# Photon pair correlations in a J = 0–1–0 cascade

When an emitter decays in two steps through several middle states, the amplitudes of the paths add, and the two photons can be entangled in polarisation. We solve a four-level model of this process and compare it with the full $J=0\to1\to0$ cascade.

## The four-level model

The emitter has an upper state $|u\rangle$, a ground state $|g\rangle$ and $N=2$ middle states $|x\rangle$ and $|y\rangle$. The middle states are shifted from their mean energy by $\epsilon_x=+S/2$ and $\epsilon_y=-S/2$. For middle state $j$ and Cartesian component $k$, the dipole matrix elements are

$$\langle j|d_k|u\rangle=d_1\delta_{jk},\qquad \langle g|d_k|j\rangle=d_2\delta_{jk}.$$

The premises are:

- The emitter is at rest in a homogeneous, isotropic, lossless medium and starts in $|u\rangle$ at time zero.
- Decay is radiative, with no dephasing and no transfer between middle states.
- We use the electric-dipole, rotating-wave and Weisskopf–Wigner approximations, with $S$ far below the photon energies. The upper state decays at total rate $\Gamma_u$, shared equally among the paths, and each middle state at rate $\Gamma$.
- The two transition frequencies differ by much more than $\Gamma_u$, $\Gamma$ and $S/\hbar$, so colour identifies photon 1 (upper step) and photon 2 (lower step).

## Pair amplitude and delay

Emission along the unit vector $\mathbf n$ with polarisation $\mathbf e$ acts on the emitter through $\mathbf e^*\cdot\mathbf d$. A dipole along axis $j$ sends the fraction $(3/8\pi)|e_j|^2$ of its photons into that polarisation per unit solid angle.

The upper state survives until the first emission at time $t$ with amplitude $e^{-\Gamma_u t/2}$. During the delay $\tau\ge0$ before the second emission, state $j$ acquires the factor $e^{-\Gamma\tau/2-i\epsilon_j\tau/\hbar}$. All paths end in $|g\rangle$, so they add. Up to a common phase,

$$A=\frac{3}{8\pi}\sqrt{\frac{\Gamma_u\Gamma}{N}}\;e^{-(\Gamma_u t+\Gamma\tau)/2}\,M,\qquad M=\sum_j e_{1j}^*e_{2j}^*\,e^{-i\epsilon_j\tau/\hbar}.$$

Here $|A|^2$ is the probability density in $t$, $\tau$ and both solid angles. Summing over the polarisations of each photon gives the transverse projector $P=\mathbb 1-\mathbf n\mathbf n^{T}$, so

$$\sum_{\rm pol}|M|^2=\operatorname{tr}(P_1UP_2U^\dagger),\qquad U=\operatorname{diag}(e^{-i\delta/2},e^{i\delta/2},0),\qquad \delta=\frac{S\tau}{\hbar}.$$

Since $\int P\,d\Omega=(8\pi/3)\mathbb 1$ and $\operatorname{tr}UU^\dagger=N$, integration over directions and $t$ leaves the normalised delay distribution

$$w(\tau)=\Gamma e^{-\Gamma\tau},$$

independent of $S$ and $\Gamma_u$.

## Back-to-back photons

Take $\mathbf n_1=\hat{\mathbf z}$ and $\mathbf n_2=-\hat{\mathbf z}$, and refer both polarisations to the same laboratory axes $x,y$. Then $\sum_{\rm pol}|M|^2=2$ at every delay, so these pairs also follow $w(\tau)$. Their polarisation state, read from $M$, is

$$|\psi(\tau)\rangle=\frac{|xx\rangle+e^{iS\tau/\hbar}|yy\rangle}{\sqrt2}.$$

Place linear analysers at angles $\alpha$ and $\beta$ from $x$, and let $\phi=\alpha-\beta$. Such a pair passes both with probability

$$p=\tfrac12\left|\cos\alpha\cos\beta+e^{i\delta}\sin\alpha\sin\beta\right|^2=\tfrac12\cos^2\phi-\tfrac12\sin2\alpha\,\sin2\beta\,\sin^2\frac{\delta}{2}.$$

For $S=0$ the state is $|\Phi^+\rangle=(|xx\rangle+|yy\rangle)/\sqrt2$ and $p=\tfrac12\cos^2\phi$. For $S\ne0$ it remains maximally entangled at each fixed delay.

If the delay is not recorded, averaging with $w(\tau)$ gives

$$\rho=\tfrac12\left(|xx\rangle\langle xx|+|yy\rangle\langle yy|+\kappa|yy\rangle\langle xx|+\kappa^*|xx\rangle\langle yy|\right),$$

$$\kappa=\int_0^\infty w(\tau)\,e^{iS\tau/\hbar}\,d\tau=\frac{1}{1-is},\qquad s=\frac{S}{\hbar\Gamma}.$$

The averaged coincidence probability and the fidelity $F=\langle\Phi^+|\rho|\Phi^+\rangle$ are

$$\bar p=\tfrac12\cos^2\phi-\frac{s^2\sin2\alpha\,\sin2\beta}{4(1+s^2)},\qquad F=\frac12\left(1+\frac{1}{1+s^2}\right).$$

The matrix $\rho$ equals its spin flip $(\sigma_y\otimes\sigma_y)\rho^*(\sigma_y\otimes\sigma_y)$. By Wootters' formula, the concurrence is therefore the difference of the eigenvalues $(1\pm|\kappa|)/2$:

$$C=|\kappa|=\frac{1}{\sqrt{1+s^2}}.$$

## Numbers for a model dot

We model a GaAs droplet dot by taking $u$ as the biexciton, $x$ and $y$ as two bright excitons, and $g$ as the empty dot. The assumed parameters are a splitting $S$ of 1.0 µeV and an exciton lifetime $1/\Gamma$ of 250 ps. The results are those of this model.

The width $\hbar\Gamma$ is 2.63 µeV, so $s$ = 0.380. The phase $\delta$ completes one turn in $2\pi\hbar/S$ = 4.14 ns.

| Quantity | $S=0$ | Model dot |
|---|---|---|
| $\bar p$ at $\alpha=\beta=0$ | 1/2 | 1/2 |
| $\bar p$ at $\alpha=\beta=\pi/4$ | 1/2 | 0.468 |
| $\bar p$ at $\alpha=-\beta=\pi/4$ | 0 | 0.0315 |
| Fidelity $F$ | 1 | 0.937 |
| Concurrence $C$ | 1 | 0.935 |

The coherence $\kappa$ has the phase $\arctan s$ = 0.363 rad. A fixed wave plate that removes this phase from the $y$ component of one photon raises the fidelity to $(1+C)/2$ = 0.967.

Averaging over the unrecorded delay leaves a state that depends only on $s=S/\hbar\Gamma$, and the plot shows its concurrence and its fidelity, without and with a wave plate matched to each $s$. All three stay near 1 for $s\ll1$ and have just begun to fall at the model dot's $s$ = 0.380. For $s\gg1$ the phase $\delta$ varies widely from pair to pair, which no fixed plate can undo, so $C$ tends to 0 and both fidelities tend to 1/2.

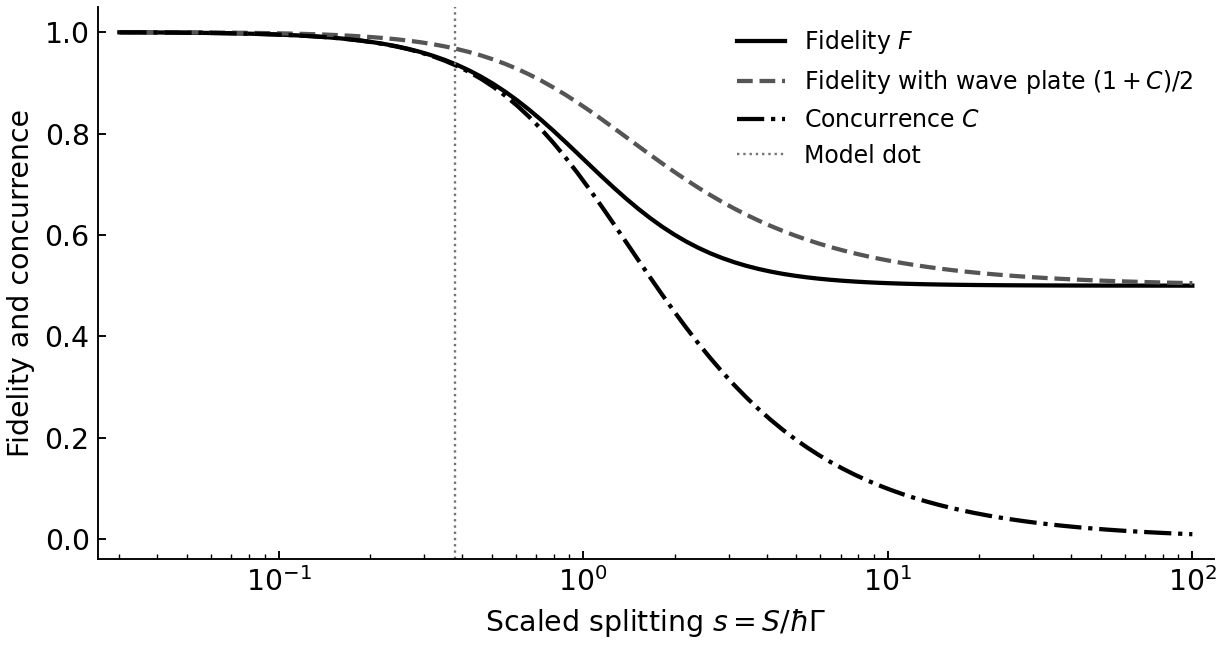

## Comparison with the general cascade

A degenerate $J=1$ level has $N=3$ states $|x\rangle,|y\rangle,|z\rangle$, all with $\epsilon_j=0$. By the Wigner–Eckart theorem, its dipole elements to $J=0$ states have the $\delta_{jk}$ form used above. The derivation carries over with $U=\mathbb 1$, giving the same $w(\tau)$ and

$$M=\mathbf e_1^*\cdot\mathbf e_2^*,\qquad \sum_{\rm pol}|M|^2=\operatorname{tr}(P_1P_2)=1+\cos^2\theta,$$

where $\cos\theta=\mathbf n_1\cdot\mathbf n_2$. Given the first direction, the second has the density $3(1+\cos^2\theta)/16\pi$ per unit solid angle. The scalar product is rotation invariant, so back-to-back pairs are in $|\Phi^+\rangle$ along any axis.

When photon 1 travels along $z$, the component $e_{1z}$ vanishes and the path through $|z\rangle$ contributes nothing. The four-level model at $S=0$ then has the same $M$ as the full cascade for every $\mathbf n_2$. Because $U^\dagger P_1U=P_1$ for this direction, it also gives $1+\cos^2\theta$ for any $S$.

When photon 1 travels along $x$, the four-level model instead gives $\sum_{\rm pol}|M|^2=1-n_{2y}^2$. This vanishes for photon 2 along $y$, where the full cascade gives 1 through the path via $|z\rangle$.